# Choosing the slower sweep for a hafnia capacitor

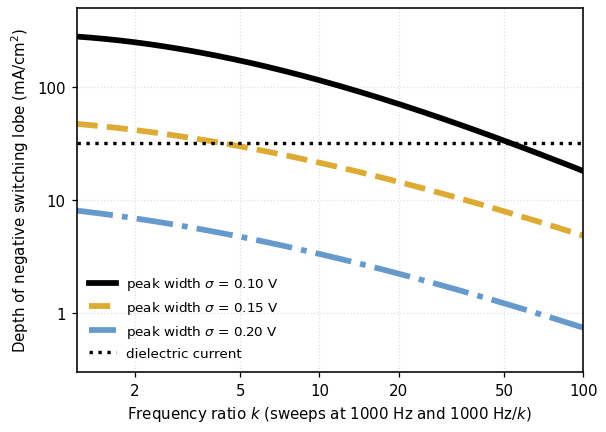

**Need.** Two voltage sweeps are subtracted and rescaled to remove leakage. Because the switching peak shifts with frequency, this leaves a false negative lobe on the rising branch. For a film with peak width 0.15 V, the lobe may be at most half as deep as the positive dielectric current. The fast sweep runs at 1000 Hz; the slow one can run at 500, 200, 100, 50 or 20 Hz. Choose the fastest that qualifies, to leave leakage little time to drift.

**Choice.** Halve the height of the dotted line and follow that level to the dashed yellow curve. The crossing gives the smallest allowed $k$. The next available setting is **50 Hz**, or $k=20$.

**Margin.** There the lobe is about 14 mA/cm², roughly 10% below the limit. A slower ramp drives less switching current, so less is subtracted in the wrong place, even though the peaks lie further apart.

**Check the film first.** For a 0.10 V peak, follow the black curve to its right-hand end: no ratio drawn meets the requirement.

The curves come from a model with Gaussian peaks of fixed width and identical leakage in both sweeps. Real peak shapes can change the lobe considerably, so test the 10% margin on the actual film.